Dear Marta,

The number of two-dimensional sheets through which a substrate can still steer a nucleus follows from one exponential and one threshold. If the sheets do not screen, the largest number is

$$N_{\max}=\left\lfloor \frac{\ln(\phi_0/\phi_{\min})}{Gd}-1\right\rfloor .$$

Here $G$ is the length of the shortest lateral wavevector of the substrate potential, $d$ the spacing of the planes, $\phi_0$ the amplitude at the substrate surface and $\phi_{\min}$ the amplitude that the nucleus needs. Below I derive this limit, trace $\phi_{\min}$ back to the size of the nucleus, and work through a model of c-plane GaN covered with graphene.

## What I assume

Let $z$ point out of the substrate, and let $\mathbf r$ be the position in the plane. I use SI units and measure potentials in volts. The premises are these.

1. The substrate surface has a hexagonal lattice with constant $a$. Its charge lies at $z\le 0$ and is fixed.
2. The spacer consists of $N$ flat sheets at $z=d,2d,\dots,Nd$. The nucleus faces them with a layer of charges at $z=(N+1)d$. All gaps are therefore equal.
3. The sheets are unscreened: they carry no charge, own or induced, at the lateral wavevectors of the substrate potential considered below. The space above the substrate has the permittivity of vacuum for these components.
4. The potential $\phi$ is that of the substrate without the nucleus, and it stays bounded far above the surface.
5. The steering is due to the shortest nonzero lateral wavevectors. Their pattern is symmetric about the lattice points and has its maxima there.

## The shortest wavevector

Take the lattice vectors

$$\mathbf a_1=a(1,0),\qquad \mathbf a_2=a\left(\tfrac12,\tfrac{\sqrt3}{2}\right).$$

The reciprocal vectors must satisfy $\mathbf b_i\cdot\mathbf a_j=2\pi\delta_{ij}$, which gives

$$\mathbf b_1=\frac{2\pi}{a}\left(1,-\tfrac{1}{\sqrt3}\right),\qquad \mathbf b_2=\frac{2\pi}{a}\left(0,\tfrac{2}{\sqrt3}\right).$$

Both have the squared length $16\pi^2/(3a^2)$, and their scalar product is $-8\pi^2/(3a^2)$. For integers $m$ and $n$ it follows that

$$|m\mathbf b_1+n\mathbf b_2|^2=\frac{16\pi^2}{3a^2}\,(m^2-mn+n^2).$$

The bracket is an integer. It equals $(m-n/2)^2+3n^2/4$, so it is positive unless $m=n=0$. Its smallest nonzero value is therefore 1, and

$$G=\frac{4\pi}{\sqrt3\,a}.$$

Six vectors have this length: $\pm\mathbf b_1$, $\pm\mathbf b_2$ and $\pm(\mathbf b_1+\mathbf b_2)$. With equal real coefficients, as the threefold symmetry and premise 5 require, they combine into the pattern

$$f(\mathbf r)=\tfrac13\left[\cos(\mathbf b_1\cdot\mathbf r)+\cos(\mathbf b_2\cdot\mathbf r)+\cos\big((\mathbf b_1+\mathbf b_2)\cdot\mathbf r\big)\right].$$

Its average over a unit cell is zero, because each cosine averages to zero. Its maximum is 1, reached where all three cosines equal 1. That requires $\mathbf b_1\cdot\mathbf r$ and $\mathbf b_2\cdot\mathbf r$ to be multiples of $2\pi$, so $\mathbf r$ must be a lattice vector.

I define $\phi_0$ as the peak value of this part of the potential at $z=0$, measured from its lateral average. Each of the six Fourier coefficients is then $\phi_0/6$ at the surface. This convention matters when you extract $\phi_0$ from a calculated potential map: a Fourier coefficient has to be multiplied by 6 before it enters the formula.

## The decay with height

For $z>0$ the wanted components of the potential have no sources, by premises 1, 3 and 4. They obey Laplace's equation. Write one component as $\phi_{\mathbf G}(z)e^{i\mathbf G\cdot\mathbf r}$. The two lateral derivatives contribute $-G^2\phi_{\mathbf G}$, so that

$$\frac{d^2\phi_{\mathbf G}}{dz^2}=G^2\phi_{\mathbf G},\qquad \phi_{\mathbf G}(z)=C_1e^{-Gz}+C_2e^{Gz}.$$

The second term grows without bound, so premise 4 sets $C_2=0$. The value at the surface fixes $C_1=\phi_{\mathbf G}(0)$. All six components share the same $G$, hence the pattern keeps its shape and loses amplitude:

$$\phi(\mathbf r,z)=\phi_0\,e^{-Gz}f(\mathbf r).$$

The sheets do not interrupt this solution, since by premise 3 the same equation holds on both sides of each sheet and within it. In this model a sheet acts through the distance it adds.

The next group of wavevectors has $m^2-mn+n^2=3$, because this form does not take the value 2 for integers. Its length is $\sqrt3\,G$. Relative to the first group, its amplitude thus changes with height by the factor $e^{-(\sqrt3-1)Gz}$. Height filters the potential towards the pattern $f$.

## The layer limit

The nucleus sits at $z=(N+1)d$. It is steered if the amplitude there reaches the threshold:

$$\phi_0\,e^{-(N+1)Gd}\ge\phi_{\min}.$$

Both potentials are positive and the logarithm is an increasing function. Dividing by $\phi_0$, taking logarithms and changing the sign gives

$$(N+1)Gd\le\ln\frac{\phi_0}{\phi_{\min}},\qquad N\le\frac{\ln(\phi_0/\phi_{\min})}{Gd}-1.$$

The largest integer that satisfies the last inequality is the floor of its right-hand side. This is the limit stated at the start. It describes a number of sheets if

$$\phi_0\ge\phi_{\min}e^{Gd}.$$

If this condition fails, the floor is negative, and the nucleus is not steered even at height $d$ with no sheet in between.

You can also read the result backwards. Suppose that steering works through $N$ sheets and fails through $N+1$. Within the model this brackets the ratio of the two potentials:

$$e^{(N+1)Gd}\le\frac{\phi_0}{\phi_{\min}}<e^{(N+2)Gd}.$$

One more sheet requires a ratio larger by the factor $e^{Gd}$.

## Where the threshold comes from

The threshold depends on how many charges feel the potential together. Consider a rigid, lattice-matched nucleus whose facing layer carries $M$ charges $-q$, with $q>0$, one per surface cell. At positions $\mathbf r_j$ their energy in the substrate pattern is

$$U=-q\,\phi_0e^{-Gz}\sum_{j=1}^{M}f(\mathbf r_j).$$

Since $f\le1$, this energy cannot fall below $-Mq\phi_0e^{-Gz}$. The bound is reached when every charge lies above a substrate lattice point. A lattice-matched nucleus can do this: put one charge above a lattice point and align the axes, and all the others follow.

Conversely, the bound fixes the orientation. Each neighbour of a charge, at distance $a$, must also lie above a lattice point, and the six candidates are separated by 60°. The lowest energy therefore belongs to the aligned nucleus, up to rotations by 60° that map the facing lattice onto itself.

If the aligned nucleus slides by $\mathbf u$, each term becomes $f(\mathbf u)$, because $f$ has the period of the lattice. The energy is then $-Mq\phi_0e^{-Gz}f(\mathbf u)$, with an average of zero over all $\mathbf u$. The depth of the registry well below this average is

$$\Delta U=Mq\,\phi_0e^{-Gz}.$$

As the criterion for steering I take $\Delta U\ge k_BT$ at the growth temperature $T$. Comparison with the threshold condition gives

$$\phi_{\min}=\frac{k_BT}{Mq}.$$

For a disc of diameter $D$ I set $M$ equal to the disc area divided by the cell area $A_c=\sqrt3\,a^2/2$, so $M=\pi D^2/(4A_c)$. The layer limit becomes

$$N_{\max}=\left\lfloor\frac{1}{Gd}\ln\!\left(\frac{\pi D^2q\phi_0}{4A_ck_BT}\right)-1\right\rfloor .$$

Solving the condition for the diameter instead gives the smallest disc that is steered through $N$ sheets:

$$D_N=\sqrt{\frac{4A_ck_BT}{\pi q\phi_0}}\;e^{(N+1)Gd/2}.$$

The exponent has a factor of one half because the number of charges grows with the square of the diameter.

## A model of c-plane GaN through graphene

The growth temperature is 1300 K. The remaining inputs are assumed parameters of a model surface and spacer:

- lattice constant $a$ = 0.32 nm, assumed
- plane spacing $d$ = 0.34 nm, assumed
- surface amplitude $\phi_0$ = 5 V, assumed
- charge $q$ = 1 elementary charge per cell, assumed
- diameter of the rigid nucleus $D$ = 200 nm, assumed

The lattice constant gives $G$ = 22.7 nm⁻¹, and thus $Gd$ = 7.71. Each additional sheet divides the amplitude by 2230.

The cell area is 0.0887 nm², so the nucleus has $M$ = 3.54 × 10⁵ facing charges. The thermal energy is 0.112 eV. Shared among these charges, it gives a threshold $\phi_{\min}$ = 3.16 × 10⁻⁷ V.

The expression inside the floor brackets is then 1.15, so

$$N_{\max}=1 .$$

You can check this directly. Behind one sheet the amplitude is 1.01 × 10⁻⁶ V, above the threshold. Behind two sheets it is 4.52 × 10⁻¹⁰ V, below it. At the height of the nucleus behind one sheet, the factor $e^{-(\sqrt3-1)Gz}$ for the next group of wavevectors is 1.25 × 10⁻⁵.

The smallest steered diameters show what the limit means for nucleation:

| Sheets $N$ | Smallest diameter $D_N$ (nm) |
|---|---|
| 0 | 2.37 |
| 1 | 112 |
| 2 | 5290 |

The assumed nucleus lies between the last two entries, in agreement with the limit of one sheet. Each further sheet multiplies the required diameter by 47.2. In this model, then, the size at which a nucleus is still rigid and free to move belongs next to the sheet count in your growth log: a nucleus that becomes pinned below $D_1$ misses the criterion even behind a single sheet.

The smallest steered diameters follow from the criterion $\Delta U\ge k_BT$, and the figure shows both sides of it against the diameter $D$ for zero, one and two sheets, with $a$ = 0.32 nm, $d$ = 0.34 nm, $\phi_0$ = 5 V, 1 elementary charge per cell and $T$ = 1300 K held fixed. Each curve crosses the thermal energy at its $D_N$. At the assumed diameter of 200 nm, the well is deeper than $k_BT$ behind one sheet but shallower behind two.

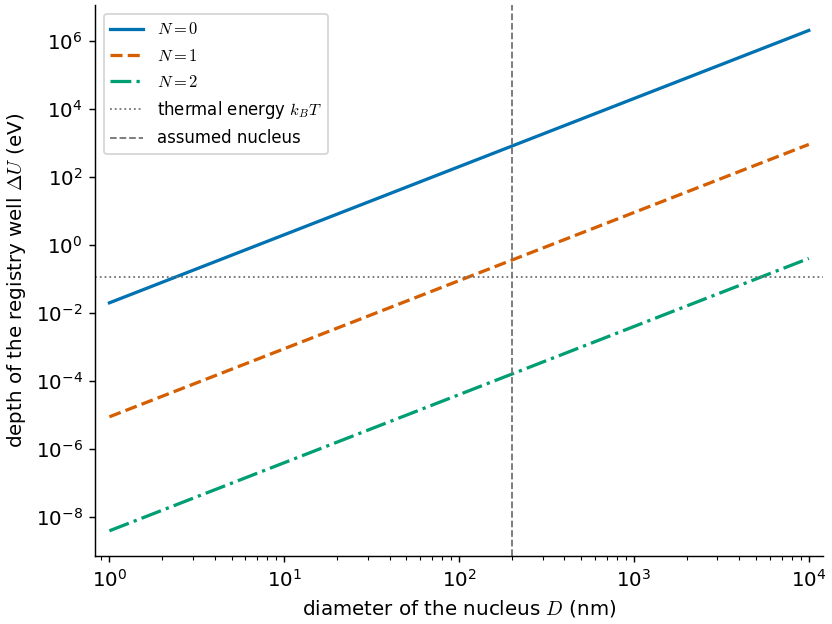

With best wishes,

Henrik